# A thin wire in a light field: comments on the polarisation anisotropy

**The result under comment.** A long circular wire of radius $R$ and relative permittivity $\varepsilon_i$ lies along $z$ in a host of relative permittivity $\varepsilon_o$. Light of amplitude $E_0$ travels normal to the axis. For a wire thin against the wavelength,

$$E_{\parallel}^{\rm in}=E_0,\qquad E_{\perp}^{\rm in}=L\,E_0,\qquad L=\frac{2\varepsilon_o}{\varepsilon_i+\varepsilon_o},$$

$$\rho\equiv\frac{I_\parallel-I_\perp}{I_\parallel+I_\perp}=\frac{|\varepsilon_i+\varepsilon_o|^2-4\varepsilon_o^2}{|\varepsilon_i+\varepsilon_o|^2+4\varepsilon_o^2}.$$

Here $I_\parallel$ and $I_\perp$ are the absorbed powers for the two polarisations at equal incident intensity, or the intensities emitted normal to the axis in the two polarisations.

## Comment 1. What is assumed

SI units and the time factor $e^{-i\omega t}$ are used. The wire is infinitely long, and both media are homogeneous, isotropic, local, linear and nonmagnetic. The host is lossless, $\varepsilon_o>0$. The wire may absorb, ${\rm Im}\,\varepsilon_i\ge 0$, and $\varepsilon_i$ is neither $0$ nor $-\varepsilon_o$. The wave travels along $+x$. Define

$$k=\sqrt{\varepsilon_o}\,\frac{\omega}{c},\qquad n=\sqrt{\varepsilon_i/\varepsilon_o},\qquad q=nk,\qquad x_R=kR,$$

with the root taken so that ${\rm Im}\,n\ge0$, and ${\rm Re}\,n>0$ if $n$ is real. "Thin" means the limit $x_R\to0$ at fixed $n$. The wavelength inside the wire then also becomes long against $R$, since $|q|R=|n|x_R\to0$.

## Comment 2. Why the two polarisations can be treated apart

Neither the wire nor the incident wave depends on $z$, so $\partial_z=0$ for all fields. Maxwell's equations $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$ then split into two sets that do not mix.

- **Parallel:** the fields are $E_z,H_x,H_y$. The tangential magnetic field is $H_\varphi=(i/\omega\mu_0)\,\partial_rE_z$. Hence $E_z$ and $\partial_rE_z$ are continuous at $r=R$.
- **Perpendicular:** the fields are $H_z,E_x,E_y$. The tangential electric field is $E_\varphi=-(i/\omega\varepsilon_0\varepsilon)\,\partial_rH_z$. Hence $H_z$ and $\varepsilon^{-1}\partial_rH_z$ are continuous.

Both cases are one problem for a scalar $\psi$, equal to $E_z$ or $H_z$. In each medium $\psi$ obeys the Helmholtz equation, with wavenumber $q$ inside and $k$ outside. At the surface $\psi$ and $\sigma\,\partial_r\psi$ are continuous, where $\sigma=1$ in the parallel case and $\sigma=1/\varepsilon$ in the perpendicular case.

## Comment 3. The wave problem, solved before any limit is taken

Starting from electrostatics would leave open whether a travelling wave may be replaced by a uniform field. The scalar problem can be solved at finite $R$, and the limit then answers the question.

The incident wave is expanded by the Jacobi–Anger identity,

$$e^{ikx}=\sum_{m=-\infty}^{\infty}i^mJ_m(kr)\,e^{im\varphi}.$$

With incident amplitude $\psi_0$, regularity on the axis and outgoing scattered waves require

$$\psi^{\rm in}=\psi_0\sum_m i^m c_mJ_m(qr)e^{im\varphi},\qquad
\psi^{\rm out}=\psi_0\sum_m i^m\left[J_m(kr)+s_mH_m(kr)\right]e^{im\varphi},$$

where $H_m=J_m+iY_m$ is the Hankel function of the first kind. Let $g=n\,\sigma_i/\sigma_o$. Continuity gives, order by order,

$$c_mJ_m(nx_R)=J_m(x_R)+s_mH_m(x_R),$$
$$g\,c_mJ_m'(nx_R)=J_m'(x_R)+s_mH_m'(x_R).$$

Multiply the first line by $H_m'(x_R)$ and the second by $H_m(x_R)$, and subtract. The unknown $s_m$ drops out. The right side becomes the Wronskian $J_mH_m'-J_m'H_m=2i/(\pi x_R)$, so

$$c_m=\frac{2i/(\pi x_R)}{J_m(nx_R)H_m'(x_R)-g\,J_m'(nx_R)H_m(x_R)}.$$

The parallel case has $g=n$. The perpendicular case has $g=n\,\varepsilon_o/\varepsilon_i=1/n$.

## Comment 4. The thin-wire limit of the coefficients

*Orders $m\ge1$.* For small arguments $y$,

$$J_m(y)\simeq\frac{(y/2)^m}{m!},\qquad H_m(y)\simeq-\frac{i\,(m-1)!}{\pi}\left(\frac2y\right)^m.$$

Differentiating these forms and inserting them gives

$$J_m(nx_R)H_m'(x_R)\simeq\frac{i\,n^m}{\pi x_R},\qquad
-g\,J_m'(nx_R)H_m(x_R)\simeq\frac gn\,\frac{i\,n^m}{\pi x_R}.$$

Since $g/n=\sigma_i/\sigma_o$,

$$c_m\to\frac{2}{n^m\,(1+\sigma_i/\sigma_o)}.$$

Negative orders follow from $c_{-m}=c_m$.

*Order $m=0$.* Here $H_0'=-H_1\simeq 2i/(\pi x_R)$, so the first product in the denominator tends to the numerator. The second is $gJ_1(nx_R)H_0(x_R)$. Compared with the first, it is of order $gn\,x_R^2\ln x_R$, which tends to zero. Hence $c_0\to1$ in both cases.

*The sum over orders.* For $m\ge2$ the relative corrections to the leading forms are bounded by an $m$-independent constant times $(1+|n|^2)x_R^2$. For $m=1$ a term of order $x_R^2\ln x_R$ joins them. The leading forms may therefore be summed.

## Comment 5. "The parallel field is unchanged"

With $\sigma_i=\sigma_o=1$, the limit is $c_m\to n^{-m}$. Orders $\pm m$ together contribute to $E_z/E_0$ a term of size at most

$$2\,\frac{(kr/2)^m}{m!},\qquad m\ge1.$$

The sum of these bounds is at most $2(e^{kR/2}-1)$, which tends to zero. What remains is the order $m=0$, where $c_0J_0(qr)\to1$. Thus $E_\parallel^{\rm in}=E_0$ throughout the cross-section.

The permittivity $\varepsilon_i$ has dropped out because the limit $x_R\to0$ was taken at fixed $n$, so that both $|n|x_R$ and $n^2x_R^2\ln x_R$ tend to zero.

## Comment 6. "The perpendicular field is multiplied by $L$"

Now $\psi=H_z$ and $\sigma_i/\sigma_o=\varepsilon_o/\varepsilon_i$, so that

$$c_1\to\frac1n\,\frac{2\varepsilon_i}{\varepsilon_i+\varepsilon_o}.$$

The electric field needs the gradient of $H_z$, so the constant part of order zero does not contribute. The orders $m=\pm1$ give

$$2i\,c_1J_1(qr)\cos\varphi\to i\,c_1qx=ikx\,\frac{2\varepsilon_i}{\varepsilon_i+\varepsilon_o}.$$

The gradient of this term is of order $k$. Order zero has a gradient of size $|q|^2r/2=k\,|n|^2kr/2$, smaller by a factor that tends to zero. The orders $|m|\ge2$ have gradients that sum to at most

$$k\left|\frac{2\varepsilon_i}{\varepsilon_i+\varepsilon_o}\right|(e^{kR/2}-1),$$

which also vanishes against $k$. With $H_z=H_0$ as the incident amplitude,

$$E_y^{\rm in}=-\frac{i}{\omega\varepsilon_0\varepsilon_i}\,\partial_xH_z
\to\frac{kH_0}{\omega\varepsilon_0}\,\frac{2}{\varepsilon_i+\varepsilon_o}.$$

The same formula applied to the incident wave in the host gives $E_0=kH_0/(\omega\varepsilon_0\varepsilon_o)$. Division yields

$$\frac{E_\perp^{\rm in}}{E_0}=\frac{2\varepsilon_o}{\varepsilon_i+\varepsilon_o}=L.$$

The internal field is uniform and equals the incident one multiplied by $L$, which is complex if $\varepsilon_i$ is complex.

## Comment 7. Where the factor comes from

Let $\alpha$ be the angle between the outward normal and the incident perpendicular field. Inside the surface the normal field is $LE_0\cos\alpha$. Continuity of $\varepsilon E_r$ makes it $\varepsilon_i/\varepsilon_o$ times as large outside. By Gauss's law the jump corresponds to a total surface charge density

$$\Sigma=\Sigma_0\cos\alpha,\qquad \Sigma_0=\varepsilon_0\left(\frac{\varepsilon_i}{\varepsilon_o}-1\right)LE_0.$$

On the axis, a strip of angular width $d\alpha$ acts as a line charge $\Sigma R\,d\alpha$ at distance $R$. The component of its field along $\mathbf E_0$ is $-\Sigma\cos\alpha\,d\alpha/(2\pi\varepsilon_0)$. Integration over the circle gives $-\Sigma_0/(2\varepsilon_0)$, and therefore

$$E_0-\frac{\Sigma_0}{2\varepsilon_0}=E_0\left(1-\frac{\varepsilon_i-\varepsilon_o}{\varepsilon_i+\varepsilon_o}\right)=LE_0.$$

The surface charge thus supplies the whole change. A field along the axis has no component normal to the surface, so it induces no such charge.

## Comment 8. From fields to absorption

The time-averaged power absorbed per volume is $\tfrac12\omega\varepsilon_0\,{\rm Im}(\varepsilon_i)\,|\mathbf E^{\rm in}|^2$. The prefactor is the same for both polarisations because $\varepsilon_i$ is a scalar. Hence $I_\parallel:I_\perp=1:|L|^2$, and

$$\rho=\frac{1-|L|^2}{1+|L|^2}.$$

Multiplying numerator and denominator by $|\varepsilon_i+\varepsilon_o|^2$ gives the formula at the top. The modulus is taken of the sum $\varepsilon_i+\varepsilon_o$, so the real and imaginary parts of $\varepsilon_i$ both enter.

If the incident linear polarisation makes an angle $\theta$ with the axis, the two internal components are orthogonal and their squares add:

$$|\mathbf E^{\rm in}|^2=E_0^2\left(\cos^2\theta+|L|^2\sin^2\theta\right)=\tfrac12E_0^2\,(1+|L|^2)\,(1+\rho\cos2\theta).$$

So $\rho$ is the modulation depth as the polarisation is turned. It is positive when $|\varepsilon_i+\varepsilon_o|>2\varepsilon_o$ and vanishes when $\varepsilon_i=\varepsilon_o$.

## Comment 9. "By reciprocity the same ratio holds for emission"

Place a dipole $\mathbf p$ at $\mathbf r_0$ in the wire. Place a test dipole $p'\mathbf u$ in the host at a large distance $D$ from $\mathbf r_0$, in a direction normal to the axis, with unit vector $\mathbf u$ normal to the line of sight. Both oscillate at $\omega$. The permittivities are scalars, so Lorentz reciprocity applies:

$$p'\,\mathbf u\cdot\mathbf E_{\mathbf p}(\text{test dipole})=\mathbf p\cdot\mathbf E_{p'}(\mathbf r_0).$$

The test dipole sends a spherical wave to the wire, while Comments 3 to 6 used a plane wave. Resolve the spherical wave into components $e^{ik_zz}$. Their phase $D\sqrt{k^2-k_z^2}$ is stationary at $k_z=0$. If the response of the wire is smooth in $k_z$ there, the leading term for $D\to\infty$ is the response to a plane wave at normal incidence. The amplitude of that wave is $\omega^2\mu_0p'e^{ikD}/(4\pi D)$ for either choice of $\mathbf u$.

Let $\mathbf f_{\mathbf u}$ be the internal field per unit incident amplitude. Then

$$\mathbf u\cdot\mathbf E_{\mathbf p}=\frac{\omega^2\mu_0e^{ikD}}{4\pi D}\;\mathbf p\cdot\mathbf f_{\mathbf u}(\mathbf r_0).$$

"Isotropic dipoles" means here that the dipoles radiate incoherently and that $\langle p_ip_j^*\rangle=\tfrac13\langle|\mathbf p|^2\rangle\,\delta_{ij}$, with the same mean square moment for every orientation. Averaging gives an intensity proportional to $\tfrac13\langle|\mathbf p|^2\rangle\,|\mathbf f_{\mathbf u}|^2$. In the thin limit $|\mathbf f_{\mathbf u}|^2$ is $1$ for $\mathbf u$ along the axis and $|L|^2$ for $\mathbf u$ across it. The ratio is that of absorption, and so is $\rho$.

The derivation fixes the direction of observation. Light collected over a range of directions needs $\mathbf f_{\mathbf u}$ for oblique incidence as well.

## Comment 10. The emission factor without reciprocity

Take a line of in-phase transverse dipoles on the axis, with moment $p_\ell$ per length. Near the thin wire the potential is, with $\alpha$ now measured from the dipole direction,

$$\Phi^{\rm in}=\left(\frac{p_\ell}{2\pi\varepsilon_0\varepsilon_i r}+Ar\right)\cos\alpha,\qquad
\Phi^{\rm out}=\frac{p_{\rm eff}}{2\pi\varepsilon_0\varepsilon_o r}\cos\alpha.$$

Write $A=a/(2\pi\varepsilon_0R^2)$. Continuity of $\Phi$ and of $\varepsilon\,\partial_r\Phi$ at $r=R$ gives

$$\frac{p_\ell}{\varepsilon_i}+a=\frac{p_{\rm eff}}{\varepsilon_o},\qquad -p_\ell+\varepsilon_ia=-p_{\rm eff}.$$

Eliminating $a$ yields $p_{\rm eff}=2\varepsilon_op_\ell/(\varepsilon_i+\varepsilon_o)=Lp_\ell$. Seen from outside, the transverse moment is multiplied by the same $L$ that multiplies the incoming field.

## Comment 11. Which permittivity, and a number for InP in vacuum

The derivation holds at one frequency $\omega$, so $\varepsilon_i$ is the permittivity at that frequency. Consider an InP wire in vacuum, $\varepsilon_o=1$, holding isotropic dipoles that emit at a photon energy of 0.5 eV. The dipoles are assumed to be uniformly distributed and so dilute that they leave $\varepsilon_i$ unchanged. The wire radius is an assumed 10 nm.

The photon energy lies below the band gap of 1.35 eV (300 K, Wing 2021). The wire is modelled as lossless, with an electronic permittivity $\varepsilon_\infty$ assumed constant in frequency and one undamped lattice oscillator:

$$\varepsilon_i(\omega)=\varepsilon_\infty\,\frac{\omega^2-\omega_{\rm LO}^2}{\omega^2-\omega_{\rm TO}^2}.$$

The compiled values are $\varepsilon_\infty=$ 9.6 (300 K, Rakita 2019), and wavenumbers of 343.6 cm⁻¹ for the LO mode and 307 cm⁻¹ for the TO mode (Ioffe Institute). The light has a wavenumber of 4030 cm⁻¹, which gives $\varepsilon_i=$ 9.586. Then

- field factor: $L=$ 0.189;
- intensity ratio: $I_\parallel/I_\perp=1/L^2=$ 28.0;
- anisotropy: $\rho=$ 0.9311.

The static constant 12.34 (300 K, Rakita 2019) belongs to $\omega\to0$. Inserting it here would raise the result to 0.9560.

The coefficients of Comment 3 show what the finite radius changes. For a lossless wire with $\varepsilon_i>0$, averaging $|\mathbf E^{\rm in}|^2/E_0^2$ over the cross-section, with $s=r/R$, removes the cross terms between different orders and gives

$$M_\parallel=\sum_m|c_m|^2\,2\int_0^1J_m^2(nx_Rs)\,s\,ds\qquad(g=n),$$

$$M_\perp=\frac1{n^2}\sum_m|c_m|^2\int_0^1\left[J_{m-1}^2(nx_Rs)+J_{m+1}^2(nx_Rs)\right]s\,ds\qquad(g=1/n).$$

The second line uses $J_m'^2(y)+m^2J_m^2(y)/y^2=\tfrac12\left[J_{m-1}^2(y)+J_{m+1}^2(y)\right]$. By Comment 9 these averages also give the emission of the uniformly distributed dipoles. Here $kR=$ 0.0253 and $|q|R=$ 0.0785. The orders $|m|\le2$ give $(M_\parallel-M_\perp)/(M_\parallel+M_\perp)=$ 0.9323, which differs from the thin-wire value by less than one hundredth.

The step from the thin-wire limit to a finite radius is plotted for the InP wire in vacuum, with the photon energy held at 0.5 eV and $\varepsilon_i=$ 9.586. The anisotropy from the averages $M_\parallel$ and $M_\perp$ approaches the thin-wire value at small $R$ and rises above it as the wire becomes thicker. At the assumed radius of 10 nm the two are still close together.

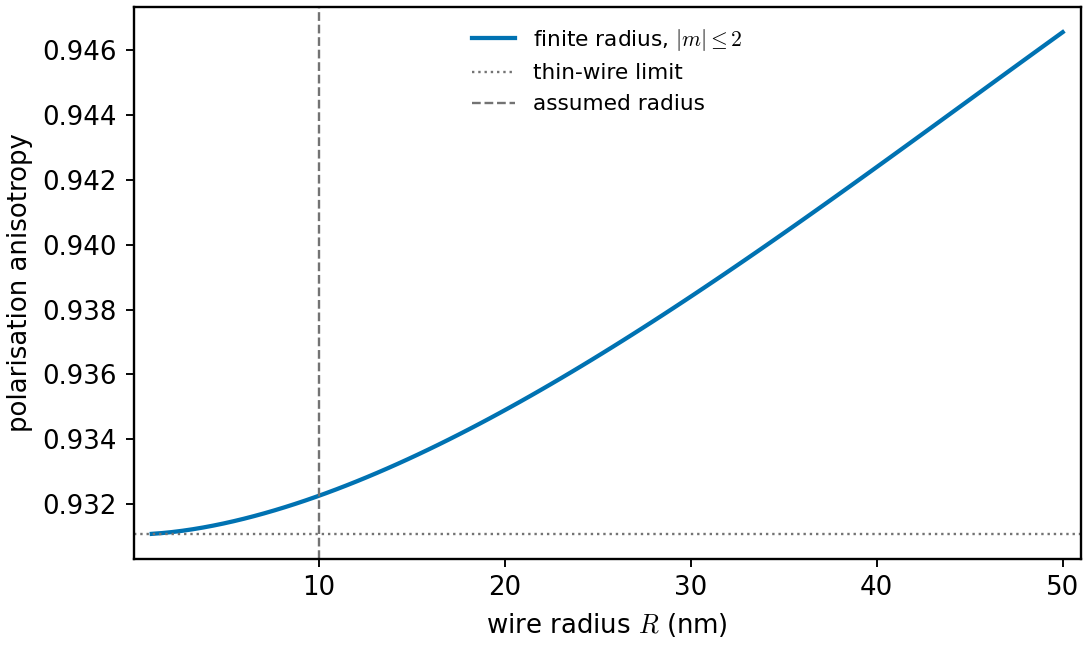

For this model InP wire in vacuum, the thin-wire anisotropy of light emitted normal to the axis is therefore $\rho=$ 0.931.